# Thermal resistivity of Si$_{1-y}$Ge$_y$ with alloy and anharmonic scattering

## Conventions

The temperature gradient lies along $x$, and $V$ is the crystal volume. Mode $\lambda$ has frequency $\omega_\lambda$, velocity component $v_{x\lambda}$, Bose occupation $\bar n_\lambda$ and heat capacity $c_\lambda=(\hbar\omega_\lambda)^2\bar n_\lambda(\bar n_\lambda+1)/(k_BT^2)$. I write the perturbed occupation as $n_\lambda=\bar n_\lambda+\sqrt{\bar n_\lambda(\bar n_\lambda+1)}\,y_\lambda$ and call the symmetrised collision matrix $A$, with unit 1/s. The linearised Peierls-Boltzmann equation is then

$$A y=-\frac{\nabla T}{T}\sqrt{\frac{V}{k_B}}\;b,\qquad b_\lambda=v_{x\lambda}\sqrt{c_\lambda/V}.$$

The heat flux is $J=T\sqrt{k_B/V}\;b^{T}y$, so

$$\kappa(A)=b^{T}A^{-1}b,\qquad W(A)=1/\kappa(A).$$

I split $A=A_u+A_a$ into an anharmonic part $u$ and an alloy part $a$. Both act on the same modes of the mean crystal, so both share the same $b\neq0$. I work with a finite set of modes, in the space of vectors odd under $\mathbf q\to-\mathbf q$. I take both parts to preserve this space and to be symmetric and positive definite on it.

## The model alloy

The composition is $y=$ 0.2 and the temperature is 300 K. I use an isotropic Debye model with three branches of one assumed speed $v=$ 5000 m/s, an assumed volume per atom $V_0=$ 0.02 nm³, and the classical heat capacity $c_\lambda=k_B$. The density of states per volume is $3\omega^2/(2\pi^2v^3)$, and counting $3/V_0$ modes gives $\omega_D=v(6\pi^2/V_0)^{1/3}=$ 7.18 × 10¹³ s⁻¹.

Both parts are taken as diagonal, with rates

$$\Gamma_u=BT\omega^2,\qquad \Gamma_a=\frac{V_0\,g}{4\pi v^3}\,\omega^4 .$$

The coefficient $B=$ 1.5 × 10⁻¹⁹ s/K is assumed. The second rate is Klemens' mass-disorder rate. With atomic masses of 28.085 amu for Si and 72.63 amu for Ge, and $\bar m$ their composition average, the mass variance is

$$g=(1-y)(1-m_{\rm Si}/\bar m)^2+y(1-m_{\rm Ge}/\bar m)^2,$$

which comes to 0.232.

Let $x=\omega/\omega_D$ from here on. I keep modes with $s<x<1$, where $s=$ 0.01 is an assumed cut-off. Define

$$r=\frac{\Gamma_a(\omega_D)}{\Gamma_u(\omega_D)},\qquad K=\frac{k_B\omega_D}{2\pi^2vBT}.$$

Here $r=$ 338 and $K=$ 223 W/(m K). Averaging $v_x^2$ to $v^2/3$ turns the mode sum into an integral, and each mechanism alone gives

$$\kappa_u=K\int_s^1dx=K(1-s),\qquad \kappa_a=K\int_s^1\frac{dx}{r x^2}=\frac{K}{r}\,\frac{1-s}{s}.$$

## Wrong attempt (its conclusion is false)

I start from the minimum principle

$$W(A)=\min_{b^{T}\varphi=1}\varphi^{T}A\varphi .$$

Let $\varphi_u$ and $\varphi_a$ be the minimisers for the separate parts. Any trial value bounds $W$ from above, so I add the two minimal values and call the sum a trial value for $A$:

$$W(A)\le\varphi_u^{T}A_u\varphi_u+\varphi_a^{T}A_a\varphi_a=W_u+W_a .\tag{F}$$

Inverting, I get a floor for the conductivity:

$$\kappa\ge\frac{1}{W_u+W_a}=K\,\frac{1-s}{1+rs}.$$

**Wrong answer:** the model alloy conducts at least 50.4 W/(m K).

## The symptom

With diagonal parts the rates add mode by mode, so I can integrate directly:

$$\kappa=K\int_s^1\frac{dx}{1+r x^2}=\frac{K}{\sqrt r}\left[\arctan\sqrt r-\arctan(s\sqrt r)\right].$$

This gives 16.2 W/(m K), which lies below the supposed floor.

Two modes show the same conflict without any integral. In dimensionless form, take $b=(1,1)$, $A_1=\mathrm{diag}(1,3)$ and $A_2=\mathrm{diag}(3,1)$. Each part alone has $\kappa=4/3$, so $W_1+W_2=3/2$. The sum is $4$ times the identity, with $\kappa=1/2$ and $W=2$. Since $2>3/2$, the claimed direction fails.

## The faulty line

The minimum principle is sound. The fault is (F): its middle expression uses two different vectors, so it is not the value of $\varphi^{T}A\varphi$ at any one trial vector. An honest trial puts the same vector into both terms:

$$W(A)\le\varphi_u^{T}(A_u+A_a)\varphi_u=W_u+\varphi_u^{T}A_a\varphi_u .$$

The last term is at least $W_a$, because $\varphi_u$ is merely a trial vector for $A_a$. In (F) I had replaced it by its lower bound, which an upper bound does not permit.

## Mended derivation

For any positive definite $M$ set $\varphi_M=W(M)\,M^{-1}b$. Then $b^{T}\varphi_M=1$ and $\varphi_M^{T}M\varphi_M=W(M)$. If $b^{T}\varphi=1$, the cross term vanishes:

$$\varphi_M^{T}M(\varphi-\varphi_M)=W(M)\,b^{T}(\varphi-\varphi_M)=0 .$$

Hence

$$\varphi^{T}M\varphi=W(M)+(\varphi-\varphi_M)^{T}M(\varphi-\varphi_M),$$

which proves the minimum principle and shows that the minimiser is unique.

Now let $\varphi_*$ be the minimiser for $A=A_u+A_a$. I apply the identity at this one vector, once with $M=A_u$ and once with $M=A_a$, and add:

$$W(A)-W_u-W_a=(\varphi_*-\varphi_u)^{T}A_u(\varphi_*-\varphi_u)+(\varphi_*-\varphi_a)^{T}A_a(\varphi_*-\varphi_a).$$

Neither term on the right can be negative. Therefore

$$\boxed{W(A_u+A_a)\ge W(A_u)+W(A_a)},\qquad \kappa\le\frac{1}{W_u+W_a}.$$

The Matthiessen sum is a floor for the resistivity and a ceiling for the conductivity.

Equality requires $\varphi_*=\varphi_u=\varphi_a$, so $A_u^{-1}b$ and $A_a^{-1}b$ must be proportional. Conversely, if they are proportional, then $\varphi_u=\varphi_a$, and this common vector is a trial vector for $A$ with value $W_u+W_a$; together with the inequality this gives equality. For diagonal parts the condition says that $\tau_u/\tau_a$ has one value on all modes with $b_\lambda\neq0$. In the model alloy $\tau_u/\tau_a=r x^2$ varies with frequency, so the inequality is strict.

If a part is only positive semidefinite, I define its $W$ by the minimum principle. The inequality follows as before by evaluating both parts at a minimiser of the sum, and equality then means that the two parts share a minimiser.

## Size of the error

The honest trial with $\varphi_u$ also supplies a valid floor. In the model $\varphi_u^{T}A_a\varphi_u=(W_u^2K)\int_s^1 r x^2\,dx$, so

$$\kappa\ge K\,\frac{1-s}{1+r(1+s+s^2)/3}.$$

| Quantity in the model | W/(m K) |
|---|---|
| $\kappa_u$, anharmonic part alone | 221 |
| $\kappa_a$, alloy part alone | 65.3 |
| $1/(W_u+W_a)$, wrongly called a floor | 50.4 |
| $\kappa$, both parts together | 16.2 |
| valid floor from $\varphi_u$ | 1.92 |

The false floor exceeds the model conductivity by 34.2 W/(m K), a factor of 3.11.

This factor depends on the cut-off. As $s\to0$, $\kappa_a$ diverges and $W_a\to0$, so the false floor rises to $K$, the anharmonic conductivity itself. The factor becomes

$$\lim_{s\to0}\frac{1/(W_u+W_a)}{\kappa}=\frac{\sqrt r}{\arctan\sqrt r},$$

which is 12.1 here. In that limit $\kappa$ is 18.4 W/(m K), while the wrong direction would demand at least 223 W/(m K), as if alloy scattering added no resistance at all.

As the cut-off $s$ is lowered, the Matthiessen value $1/(W_u+W_a)$ climbs to $K$ while $\kappa$ levels off far below it; towards large $s$ the two draw together. The curves show these two conductivities and the valid floor from $\varphi_u$ against $s$, with the composition held at $y=$ 0.2 and the temperature at 300 K.

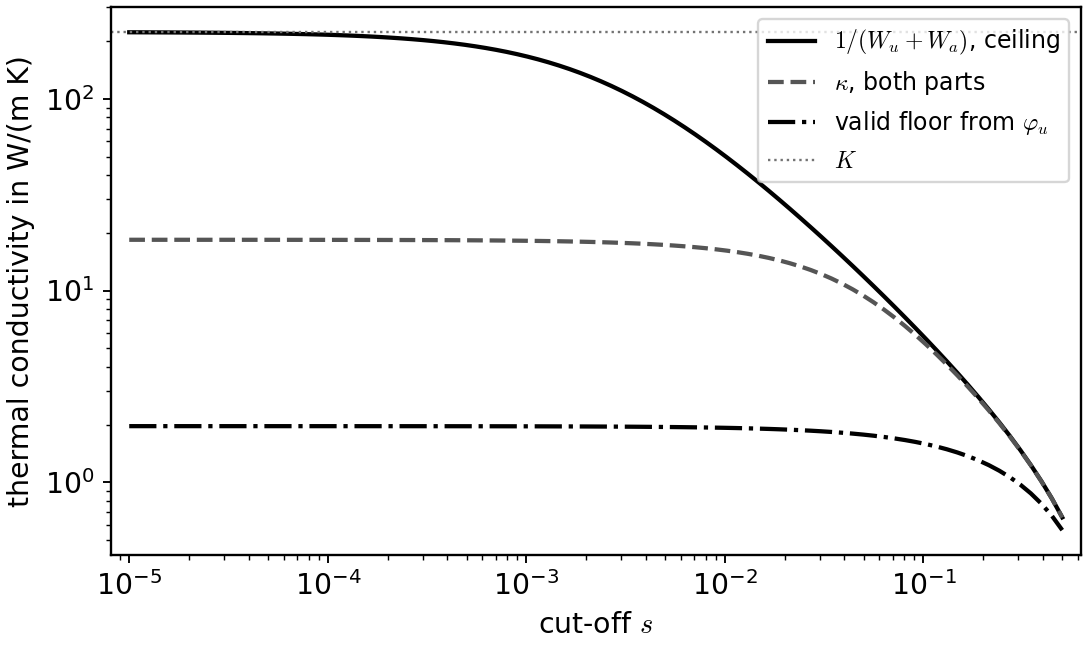

